Placement tolerance of a self-aligned block, inferred from failure counts on two-colour fin hard masks

1. The data and the question

I have an array of long, parallel, equally spaced fin hard-mask lines of width w = 8 nm at pitch p = 26 nm, made alternately of two materials, the two colours. A block mask lies on top. Through an opening in it, an etch is to remove a piece of one line, the target, and leave every other line intact. If the etch spares the other colour, the opening may overlap the two lines next to the target, and I call the block self-aligned. From failure counts I want to learn whether this block is self-aligned, how far its opening may be misplaced, which drawn width allows the largest misplacement, and how well the counts fix these answers.

The coordinate x runs across the lines, positive to the right, with x = 0 at the centre of the target. An opening is drawn with width D and with its centre deliberately shifted to x = s. I call the edge on the side toward which it is shifted the leading edge, and the other one the trailing edge.

There are two drawn widths. For the narrow opening, D₁ = 36 nm, I count the sites at which the trailing edge leaves a residue of the target. For the wide opening, D₂ = 72 nm, I count the sites at which the leading edge damages another line; the record does not say which line. Each of the eight settings has N = 500 sites of its own. The values are made up for this exercise, with the failures n given as whole counts and the lengths rounded to whole nanometres. I take the lengths at face value except in section 8.

Setting | opening | s (nm) | failure counted | n
1 | narrow | −14 | residue | 321
2 | narrow | −10 | residue | 61
3 | narrow | +10 | residue | 235
4 | narrow | +14 | residue | 449
5 | wide | −14 | damage | 233
6 | wide | −10 | damage | 40
7 | wide | +10 | damage | 153
8 | wide | +14 | damage | 422

2. The model

I work with four premises.

(a) A number k of mutually etch-selective materials repeat cyclically on the lines. The etch for the target attacks the target's material and nothing else. For my array k = 2 if the etch tells the colours apart and k = 1 if it attacks both alike, so k is an unknown.

(b) The printed opening has mean width B = D + b and mean centre X = s + x₀. The bias b and the overlay offset x₀ are the same at all settings.

(c) The target is cleared when the opening reaches at least a margin c ≥ 0 beyond each of its sides. Another line of the same material stays intact when the opening keeps at least the same distance c from it. Every vulnerable line therefore acts as a line of effective width wₑ = w + 2c, and I require wₑ < p.

(d) At each site, each edge of the opening is displaced relative to the lines by a Gaussian error of zero mean and standard deviation σ. Different sites are independent. I make no premise about the correlation between the two edges of one opening.

The unknowns are k, b, x₀, c and σ. All results below belong to this model.

3. The placement window for k materials

I first set the random error aside. Lines of the target's material are centred at multiples of kp, so the nearest vulnerable line is kp away. The right edge of the opening must lie beyond the target and short of that line, and the left edge must satisfy the mirror condition:

wₑ/2 ≤ X + B/2 ≤ kp − wₑ/2,
−kp + wₑ/2 ≤ X − B/2 ≤ −wₑ/2.   (1)

Each edge thus has a corridor of width kp − wₑ, centred at +kp/2 or −kp/2. Collecting the two inequalities that concern the target, and then the two that concern the vulnerable neighbours, I get

|X| ≤ (B − wₑ)/2   (no residue),
|X| ≤ kp − (B + wₑ)/2   (no damage).   (2)

The placement tolerance at width B is the smaller of the two right-hand sides. Their sum is kp − wₑ, independent of B. The smaller one cannot exceed half this sum, and it reaches half the sum when the two are equal, which happens at B = kp. The best printed width and its tolerance are therefore

B* = kp,   Tₖ = (kp − wₑ)/2.   (3)

With this width and X = 0, both edges sit in the middle of their corridors. Each added material widens the tolerance by p/2, and the gain over a single material with the same effective width is

Gₖ = Tₖ/T₁ = (kp − wₑ)/(p − wₑ).   (4)

For c = 0 and w = p/2 this is 2k − 1, which is 3 for two materials. For my lines, c = 0 would give T₁ = 9 nm, T₂ = 22 nm and G₂ = 2.44. Since c ≥ 0, these two tolerances are upper limits for k = 1 and k = 2. From here on T without an index is the tolerance Tₖ of the array that gave the counts.

4. What the counts can determine

Let u be the residue limit of (2) for the narrow opening and v the damage limit for the wide one:

u = (D₁ + b − wₑ)/2,
v = kp − (D₂ + b + wₑ)/2.   (5)

Take s > 0. The trailing edge of the narrow opening is its left edge, with mean position s + x₀ − (D₁ + b)/2. It leaves a residue when it lies to the right of −wₑ/2, and its mean position exceeds that limit by s + x₀ − u. The leading edge of the wide opening is its right edge, with mean position s + x₀ + (D₂ + b)/2. It does damage when it lies to the right of kp − wₑ/2, and its mean position exceeds that limit by s + x₀ − v. For s < 0 the mirror argument replaces s + x₀ by −s − x₀.

Each counted failure concerns a single edge. Let φ(z) = exp(−z²/2)/√(2π) be the standard normal density, Φ its cumulative distribution, and ε = ±1 the sign of s. By premise (d) the failure probability is P = Φ(z), with

z = (|s| + εx₀ − u)/σ   (narrow opening),
z = (|s| + εx₀ − v)/σ   (wide opening).   (6)

The five unknowns enter through four quantities, σ, x₀, u and v. Indeed, adding one and the same length to kp, b and wₑ leaves both expressions (5) unchanged, so the counts cannot separate these three without further information. The tolerance and the best drawn width D* = kp − b are unchanged by that operation too, and they follow from the sum and the difference of the two equations (5):

T = m + (D₂ − D₁)/4,   where m = (u + v)/2,
D* = v − u + (D₁ + D₂)/2.   (7)

I can therefore find T and D* before I know k, b or c.

5. The inversion

For each setting I form the fraction f = n/N and solve Φ(z) = f for z. The count is binomial, so f has variance P(1 − P)/N, in which I replace P by the observed f. A small change df moves z by df/φ(z). The standard deviation of z is then

δz = √[f(1 − f)/N] / φ(z).   (8)

Throughout, δ and ± denote one standard deviation, calculated to first order in the fluctuations of the counts.

Equation (6) becomes linear if I use the parameters

θ₁ = 1/σ,   θ₂ = x₀/σ,   θ₃ = u/σ,   θ₄ = v/σ.

The column of the eight z values is then modelled by Aθ. The matrix A has the row (|s|, ε, −1, 0) for a narrow setting and the row (|s|, ε, 0, −1) for a wide one. Let W be the diagonal matrix of the weights 1/δz². I minimise χ² = (z − Aθ)ᵀW(z − Aθ). Setting its gradient to zero gives AᵀWAθ = AᵀWz, so

θ = CAᵀWz,   with C = (AᵀWA)⁻¹.   (9)

The solution is θ₁ = 0.3585 nm⁻¹, θ₂ = 0.5030, θ₃ = 4.192 and θ₄ = 4.562. The table lists the transformed data, their errors, and the counts NΦ(z) that the fitted z values predict.

Setting | z | δz | n observed | n fitted
1 | 0.364 | 0.057 | 321 | 313.6
2 | -1.165 | 0.072 | 61 | 66.8
3 | -0.075 | 0.056 | 235 | 229.3
4 | 1.270 | 0.076 | 449 | 454.2
5 | -0.085 | 0.056 | 233 | 240.9
6 | -1.405 | 0.082 | 40 | 34.7
7 | -0.507 | 0.059 | 153 | 158.9
8 | 1.011 | 0.068 | 422 | 415.8

Eight data and four parameters leave four degrees of freedom. If the model holds and the errors of z are treated as normal, the minimum of χ² follows the chi-square law with mean 4 and standard deviation √8. I find χ² = 4.16, within one standard deviation of the mean. The counts are thus consistent with one σ and one x₀ for both openings and both directions of shift.

6. How the counting errors carry through

By (9), a change dz in the data changes the parameters by dθ = CAᵀW dz. The weights change as well, but their change multiplies the residuals z − Aθ, which are themselves of first order, so it drops out at this order. The eight counts are independent, which makes the covariance matrix of z equal to W⁻¹. The covariance matrix of θ is then

(CAᵀW) W⁻¹ (WAC) = C(AᵀWA)C = C.

From σ = 1/θ₁ I get δσ = σ²√C₁₁. Each of the other lengths that I want has the form y = y₀ + (a·θ)/θ₁, with a fixed length y₀ and a fixed vector a. Differentiating the quotient gives dy = σ[a·dθ − (y − y₀)dθ₁], and hence

δy = σ√(gᵀCg),   g = a − (y − y₀)(1, 0, 0, 0).   (10)

With (7) and the definition of θ, the vectors are

for x₀:   g = (−x₀, 1, 0, 0),
for u:   g = (−u, 0, 1, 0),
for v:   g = (−v, 0, 0, 1),
for T:   g = (−m, 0, 1/2, 1/2),
for D*:   g = (u − v, 0, −1, 1).

The inferred values are

σ = 2.79 ± 0.09 nm,
x₀ = 1.40 ± 0.07 nm,
u = 11.69 ± 0.09 nm,
v = 12.72 ± 0.09 nm,
T = 21.21 ± 0.06 nm,
D* = 55.03 ± 0.13 nm.

The off-diagonal elements of C matter here. The parameters θ₃ and θ₄ share the factor 1/σ with θ₁, and their correlation coefficients with it are 0.975 and 0.976. This common fluctuation cancels in the ratios θ₃/θ₁ and θ₄/θ₁. Dropping the off-diagonal elements from (10) would give δT = 0.49 nm, too large by a factor of 7.8.

To see what sets δT, I solve the case in which all eight points have the same δz. Write the two magnitudes of the shift as S − d and S + d, so that S = 12 nm and d = 2 nm. Then (6) reads

z = θ₁(|s| − S) + θ₂ε + α,

where α is α₁ = θ₁S − θ₃ for the narrow opening and α₂ = θ₁S − θ₄ for the wide one. The four columns that multiply θ₁, θ₂, α₁ and α₂ are mutually orthogonal, with squared lengths 8d², 8, 4 and 4. The four estimates are therefore uncorrelated, with variances δz²/(8d²), δz²/8, δz²/4 and δz²/4. Since m = S − (α₁ + α₂)/(2θ₁), and T differs from m by a constant,

δT = σ δz √{[1 + (m − S)²/d²]/8}.   (11)

The first term comes from the mean level of the z values. The second comes from the error of the slope, and it vanishes when the shifts are centred on m. My shifts have m − S = 0.21 nm. Taking for 1/δz² the mean of the eight weights gives δz = 0.0639, and (11) then gives δT = 0.063 nm, compared with 0.063 nm from the full result (10). By (8), this error falls as 1/√N at fixed failure fractions.

7. The number of materials, the margin and the gain

Now I use the information that k is 1 or 2 and that c is not negative. Equation (3) gives kp = 2T + w + 2c, so

k ≥ (2T + w)/p = 1.939 ± 0.005,

where the error is 2δT/p. This excludes k = 1. I conclude that k = 2: the block is self-aligned, and the damaged line is the second neighbour of the target, centred 52 nm away.

With k fixed, the remaining two unknowns follow from (3) and from the definition of D*:

c = (2p − w)/2 − T = 0.79 ± 0.06 nm,
b = 2p − D* = -3.03 ± 0.13 nm.

Their errors are those of T and D*. The effective line width is wₑ = 9.58 ± 0.13 nm, which satisfies wₑ < p. The bias is negative, so the openings print narrower than drawn. To obtain a centred opening of the best printed width 2p, I must draw it 55.0 nm wide and shift it by s = −x₀ = -1.4 nm.

A single-material array with the same margin would have T₁ = T − p/2 = 8.21 ± 0.06 nm. The positions of the spared lines appear nowhere in (1), so the counts do not test them, and this comparison rests on the equal spacing stated at the start. The gain and its error are

G₂ = T/(T − p/2),   δG₂ = (p/2) δT/(T − p/2)²,   (12)

which gives G₂ = 2.584 ± 0.012. The numerator and the denominator carry the same error, so I have differentiated the ratio as a function of the one variable T. The gain is larger than the value 2.44 for zero margin because the margin subtracts the same length c from both tolerances, which lowers each of them and raises their ratio.

Taking the smaller of the two limits (2), with b = -3.03 nm and wₑ = 9.58 nm held fixed, I plot the placement tolerance against the drawn width for two colours and for one material, and set it to zero where no placement works. Residue limits the rising flank, which is common to both arrays, and damage limits the falling flanks. The fitted u and v lie on opposite flanks of the two-colour curve, which meet at D* = 55.0 nm and T = 21.2 nm, whereas the single-material curve turns down already at T₁ = 8.2 nm.

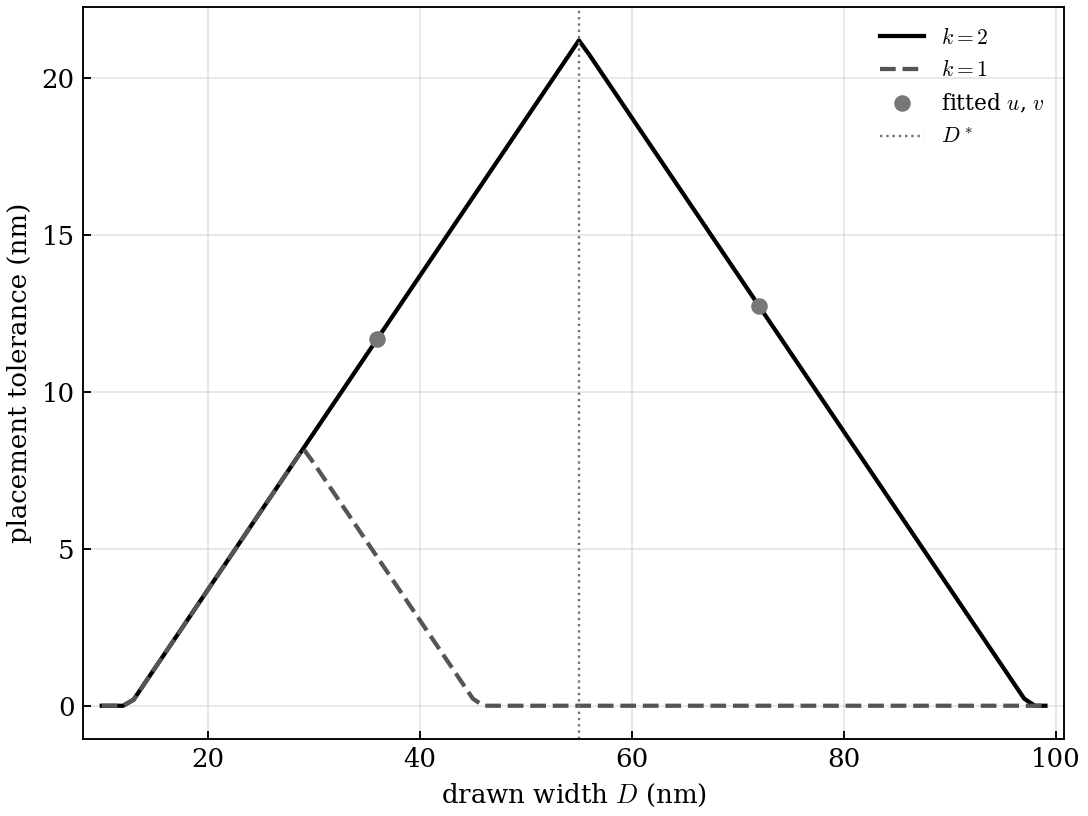

8. Errors that the fit cannot detect

An error in the settings that can be absorbed into σ, x₀, u and v leaves χ² unchanged. I follow four such errors through (5) and (7).

A common error in all the shifts s is absorbed into x₀. A common error in the two drawn widths is absorbed into b. Neither changes T, c or G₂.

Suppose next that the true shift is (1 + λ)s. By (6), the true σ, x₀, u and v are then 1 + λ times the fitted ones, and by (7) the true tolerance exceeds the fitted one by λm. This equals the counting error δT at |λ| = δT/m = 0.52 %. For the quoted δT to dominate, the scale of the shifts must be known better than that.

Finally, suppose that premise (b) is broken, with bias b for the narrow opening and b + Δ for the wide one. Then v is lowered by Δ/2. If I still apply (7), the fitted T is too low by Δ/4 and the fitted c is too high by Δ/4. This error equals δT at |Δ| = 4δT = 0.25 nm, and Δ = 4c = 3.2 nm would produce the whole inferred margin from a true margin of zero. My value of c therefore depends on the premise of equal bias.

The conclusion k = 2 needs much less. For k = 1 the true tolerance, which is the fitted T plus Δ/4, could not exceed (p − w)/2. That would require Δ ≤ −48.8 nm. The magnitude is greater than D₂ − D₁ = 36 nm, so the opening drawn wide would have to print narrower than the opening drawn narrow.

9. Failure probability at the best setting

An edge whose mean position is a distance e from the middle of its corridor leaves the corridor with probability Φ(−(T − e)/σ) + Φ(−(T + e)/σ). This is even in e, so the errors of x₀ and D* do not affect it to first order at the best setting, where e = 0. There the probability per edge is

q = 2Φ(−R),   R = T/σ.   (13)

A site fails when at least one of its two edges leaves its corridor. The probability of this union is at least that of one edge and at most the sum for both, so it lies between q and 2q for any correlation between the edges.

By (7), R is linear in the fitted parameters:

R = r·θ,   r = ((D₂ − D₁)/4, 0, 1/2, 1/2),   δR = √(rᵀCr).

For the single-material array with the same σ and c, at its own best setting, I replace T by T − p/2, which subtracts p/2 from the first component of r. Since q falls monotonically with R, I carry the interval R ± δR over to q by evaluating (13) at its ends.

Array | R | q | q at R + δR | q at R − δR
one material | 2.94 ± 0.10 | 0.0033 | 0.0024 | 0.0044
two colours | 7.60 ± 0.25 | 2.9 × 10⁻¹⁴ | 4.1 × 10⁻¹⁵ | 1.9 × 10⁻¹³

These probabilities use the Gaussian premise (d) out to R standard deviations, while the counts sample |z| up to 1.41.

The relative error of the two-colour R is 3.3 %, compared with 3.3 % for σ and 0.30 % for T. The uncertainty of the failure probability thus comes mainly from σ. In the equal-weight case of section 6, δσ/σ = σ δz/(√8 d), whereas δT in (11) is independent of d once S = m. At given δz, I therefore minimise the error of the tolerance by centring the shifts on m, and I reduce the error of the failure probability by spreading them further apart.